# Delta-valley splitting in a biaxially strained (001) layer

My layer is Si, coherent on relaxed Si$_{1-x}$Ge$_x$(001) with $x =$ 0.2. I want the energy of the two conduction-band valleys on the growth axis, $\Delta_2$, relative to the four in-plane valleys, $\Delta_4$.

## Conventions and inputs

- The growth axis is $z$. The layer is uniformly strained, with $\varepsilon_{xx}=\varepsilon_{yy}=e$ and no shear. Tension means $e>0$.
- Electron energy counts upward, and I set $D = E(\Delta_2)-E(\Delta_4)$. A negative $D$ puts $\Delta_2$ below $\Delta_4$.
- I work to first order in strain with bulk band edges, without confinement.
- For a valley on the cube axis $n$, the deformation potentials are defined by
$$\delta E_n=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\varepsilon_{nn}. \tag{1}$$
I use an assumed $\Xi_u =$ 9.0 eV, so $\Xi_u>0$ is a premise wherever the valley order is stated below. $\Xi_d$ cancels in $D$.
- The lattice parameter of the substrate is taken as $a_{\rm Si}(1+fx)$ with an assumed end-to-end mismatch $f =$ 0.04. Coherence then gives
$$e=\frac{a_{\rm Si}(1+fx)-a_{\rm Si}}{a_{\rm Si}}=fx,$$
which is 0.80 %. The layer is in tension.
- For Si, $C_{11} =$ 165.64 GPa and $C_{12} =$ 63.94 GPa (compiled values, Oses 2018, temperature not stated). I use them unchanged at 300 K.

The strain along $z$ follows from the free top surface. With $\varepsilon_{zz}=re$, the elastic energy density is
$$W=C_{11}e^2\left(1+\frac{r^2}{2}\right)+C_{12}e^2(1+2r).$$
The layer is free to relax along $z$, so $\partial W/\partial r=0$. This gives $C_{11}r+2C_{12}=0$, and therefore
$$\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,e. \tag{2}$$
Here $\varepsilon_{zz}$ is −0.618 %: the layer is stretched in the plane and compressed along $z$.

## First attempt: WRONG

**Everything in this section after the strain (2) rests on a false assignment, and its answer is wrong.**

> The $\Delta_2$ valleys lie on $z$, and their round cross-section lies in the layer plane. That plane is stretched by $e$, so I let $\Delta_2$ feel $e$. The $\Delta_4$ valleys have $z$ in their cross-section, so I let them feel $\varepsilon_{zz}$:
>
> $$\delta E(\Delta_2)=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u e,\qquad \delta E(\Delta_4)=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\varepsilon_{zz}. \tag{W1}$$
>
> Subtracting and inserting (2), I get
>
> $$D_{\rm wrong}=\Xi_u(e-\varepsilon_{zz})=+\,\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e. \tag{W2}$$
>
> For my layer this is 128 meV. Tension would lower $\Delta_4$, and the electrons would collect in the in-plane valleys.

## The symptom

I test (W1) on the mean shift of all six valleys, $M(\varepsilon)$. This mean has a property that needs no value of any deformation potential.

A threefold turn about [111] belongs to the point group of the unstrained crystal and permutes the six valleys. $M$ is therefore the same for a strain and for the turned strain. Take the volume-conserving strain $\mathrm{diag}(s,s,-2s)$. Its turned copies are $\mathrm{diag}(-2s,s,s)$ and $\mathrm{diag}(s,-2s,s)$, and the three add up to zero. Since $M$ is linear,
$$3M=M(0)=0.$$
A volume-conserving strain of this form cannot move the mean.

Now I put the same strain into (W1), with $e=s$ and $\varepsilon_{zz}=-2s$. The trace vanishes. Two valleys shift by $\Xi_u s$ and four by $-2\Xi_u s$, so
$$M_{\rm wrong}=\frac{2\,\Xi_u s+4(-2\,\Xi_u s)}{6}=-\Xi_u s\neq 0.$$

That is the contradiction. To see its size in my layer, I split the actual strain into an isotropic part and a volume-conserving part:
$$\mathrm{diag}(e,e,\varepsilon_{zz})=\frac{2e+\varepsilon_{zz}}{3}\,\mathbf 1+s\,\mathrm{diag}(1,1,-2),\qquad s=\frac{e-\varepsilon_{zz}}{3}.$$
The second part gives the wrong scheme a forbidden mean shift $-\Xi_u s$ of −42.5 meV.

## The faulty line

The faulty line is (W1). Definition (1) attaches to each valley the strain **along its own axis**, $\varepsilon_{nn}$. The $\Delta_2$ valleys lie on $z$, so their term is $\Xi_u\varepsilon_{zz}$. The $\Delta_4$ valleys lie on $x$ and $y$, so their term is $\Xi_u e$. I had exchanged the two.

The cross-section picture that misled me can be repaired. Write $\varepsilon_{nn}=\mathrm{Tr}\,\varepsilon-\varepsilon_\perp$, where $\varepsilon_\perp$ is the sum of the two normal strains across the valley axis. Then (1) becomes
$$\delta E_n=(\Xi_d+\Xi_u)\,\mathrm{Tr}\,\varepsilon-\Xi_u\,\varepsilon_\perp. \tag{3}$$
The transverse strain enters with a **minus** sign, and both transverse directions count. For $\Delta_2$, $\varepsilon_\perp=2e$; for $\Delta_4$, $\varepsilon_\perp=e+\varepsilon_{zz}$. My attempt missed the minus sign and, for both $\Delta_2$ and $\Delta_4$, one of the two directions.

## Mended derivation

I first derive the form of (1), so that the assignment no longer depends on memory.

**Step 1: one valley.** The energy of the minimum on $z$ shifts linearly with strain. The general linear form is $\delta E_z=\mathrm{Tr}(G\varepsilon)$ with a symmetric matrix $G$. The point group of the diamond structure contains a quarter turn about $z$, and this turn leaves the $z$ valley in place. Hence $G$ must equal its turned copy, $G=R\,G\,R^{T}$. Applied once, the turn exchanges $G_{xx}$ with $G_{yy}$ and reverses $G_{xy}$. Applied twice, it reverses $G_{xz}$ and $G_{yz}$. What remains is
$$G=\mathrm{diag}(A,A,B).$$
With $\Xi_d=A$ and $\Xi_u=B-A$,
$$\delta E_z=A(\varepsilon_{xx}+\varepsilon_{yy})+B\varepsilon_{zz}=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\varepsilon_{zz}.$$

**Step 2: the other valleys.** The threefold turn about [111] carries the $z$ valley into the $x$ and $y$ valleys with the same $A$ and $B$. For the $x$ valley, $B$ multiplies $\varepsilon_{xx}$. Inversion pairs the valleys at $+n$ and $-n$ and leaves the strain unchanged, so both members of a pair shift alike. This is (1).

**Step 3: the biaxial layer.** With $\varepsilon_{xx}=\varepsilon_{yy}=e$,
$$\delta E(\Delta_2)=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\varepsilon_{zz},\qquad \delta E(\Delta_4)=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u e.$$
The six valleys are degenerate without strain, so the difference of the shifts is the splitting. With (2),
$$\boxed{D=\Xi_u(\varepsilon_{zz}-e)=-\,\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e} \tag{4}$$

**Step 4: the sign.** The bracket equals $(C_{11}+2C_{12})/C_{11}$. Elastic stability of a cubic crystal requires $C_{11}+2C_{12}>0$ and $C_{11}-C_{12}>0$. Adding the first to twice the second gives $3C_{11}>0$, so the bracket is positive. With $\Xi_u>0$, tension puts $\Delta_2$ below $\Delta_4$, and compression puts $\Delta_4$ below $\Delta_2$.

**Step 5: the symptom again.** The mean of the six shifts is now
$$M=\frac{2\,\delta E(\Delta_2)+4\,\delta E(\Delta_4)}{6}=\left(\Xi_d+\frac{\Xi_u}{3}\right)\mathrm{Tr}\,\varepsilon.$$
It vanishes for a volume-conserving strain, as required. Relative to this mean, $\Delta_2$ moves by $2D/3$ and $\Delta_4$ by $-D/3$. In my layer these shifts are −85.1 meV and 42.5 meV. The absolute shifts also contain $\Xi_d$.

## Size of the error

For Si on the relaxed alloy, (4) gives $D =$ −128 meV. The attempt had the right magnitude and the opposite sign. Its error is
$$D_{\rm wrong}-D=2\,\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e,$$
which is 255 meV, or 9.87 times $k_BT$ at 300 K. These energies belong to the model with the assumed $\Xi_u$ and $f$.

To see what the reversed sign does to the electrons, I add three premises: Boltzmann statistics, parabolic valleys, and the same strain-independent masses in all six valleys. Each valley then has the same density of states above its own edge. The two groups are weighted by $2e^{-D/k_BT}$ and $4$, so the share of electrons in $\Delta_2$ is
$$p_2=\frac{1}{1+2e^{D/k_BT}}. \tag{5}$$

For transport along $x$, I average the inverse mass over the electrons. A $\Delta_2$ valley contributes $1/m_t$. Of the $\Delta_4$ valleys, half contribute $1/m_l$ and half $1/m_t$. Thus
$$\frac{1}{m_\parallel}=\frac{p_2}{m_t}+\frac{1-p_2}{2}\left(\frac{1}{m_l}+\frac{1}{m_t}\right). \tag{6}$$
I take assumed masses $m_l =$ 0.9 $m_e$ and $m_t =$ 0.2 $m_e$.

| Quantity | Mended | Wrong attempt |
|---|---|---|
| $E(\Delta_2)-E(\Delta_4)$ (meV) | −128 | 128 |
| Lower group | $\Delta_2$ | $\Delta_4$ |
| Share of electrons in $\Delta_2$ (%) | 98.6 | 0.358 |
| In-plane mass $m_\parallel/m_e$ | 0.201 | 0.327 |

Without strain, $D=0$ and $p_2=1/3$, and (6) gives $m_\parallel =$ 0.270 $m_e$. The mended splitting makes the in-plane mass smaller than this value, while the wrong one makes it larger. The slip therefore reverses the predicted direction of the mass change as well as the valley order.

The plot below shows the in-plane mass from (6) against the Ge fraction $x$ of the substrate, for the mended splitting and for the wrong one, at 300 K with $\Xi_u$, $f$, the elastic constants and the valley masses held fixed. Both curves start from the unstrained value and separate as $x$ grows: the mended one falls and levels off close to $m_t$, while the wrong one rises and levels off above the unstrained value.

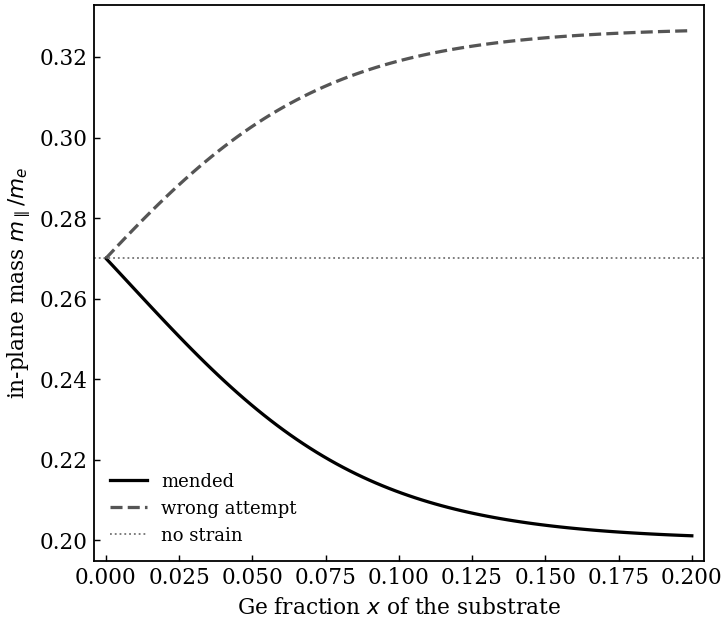

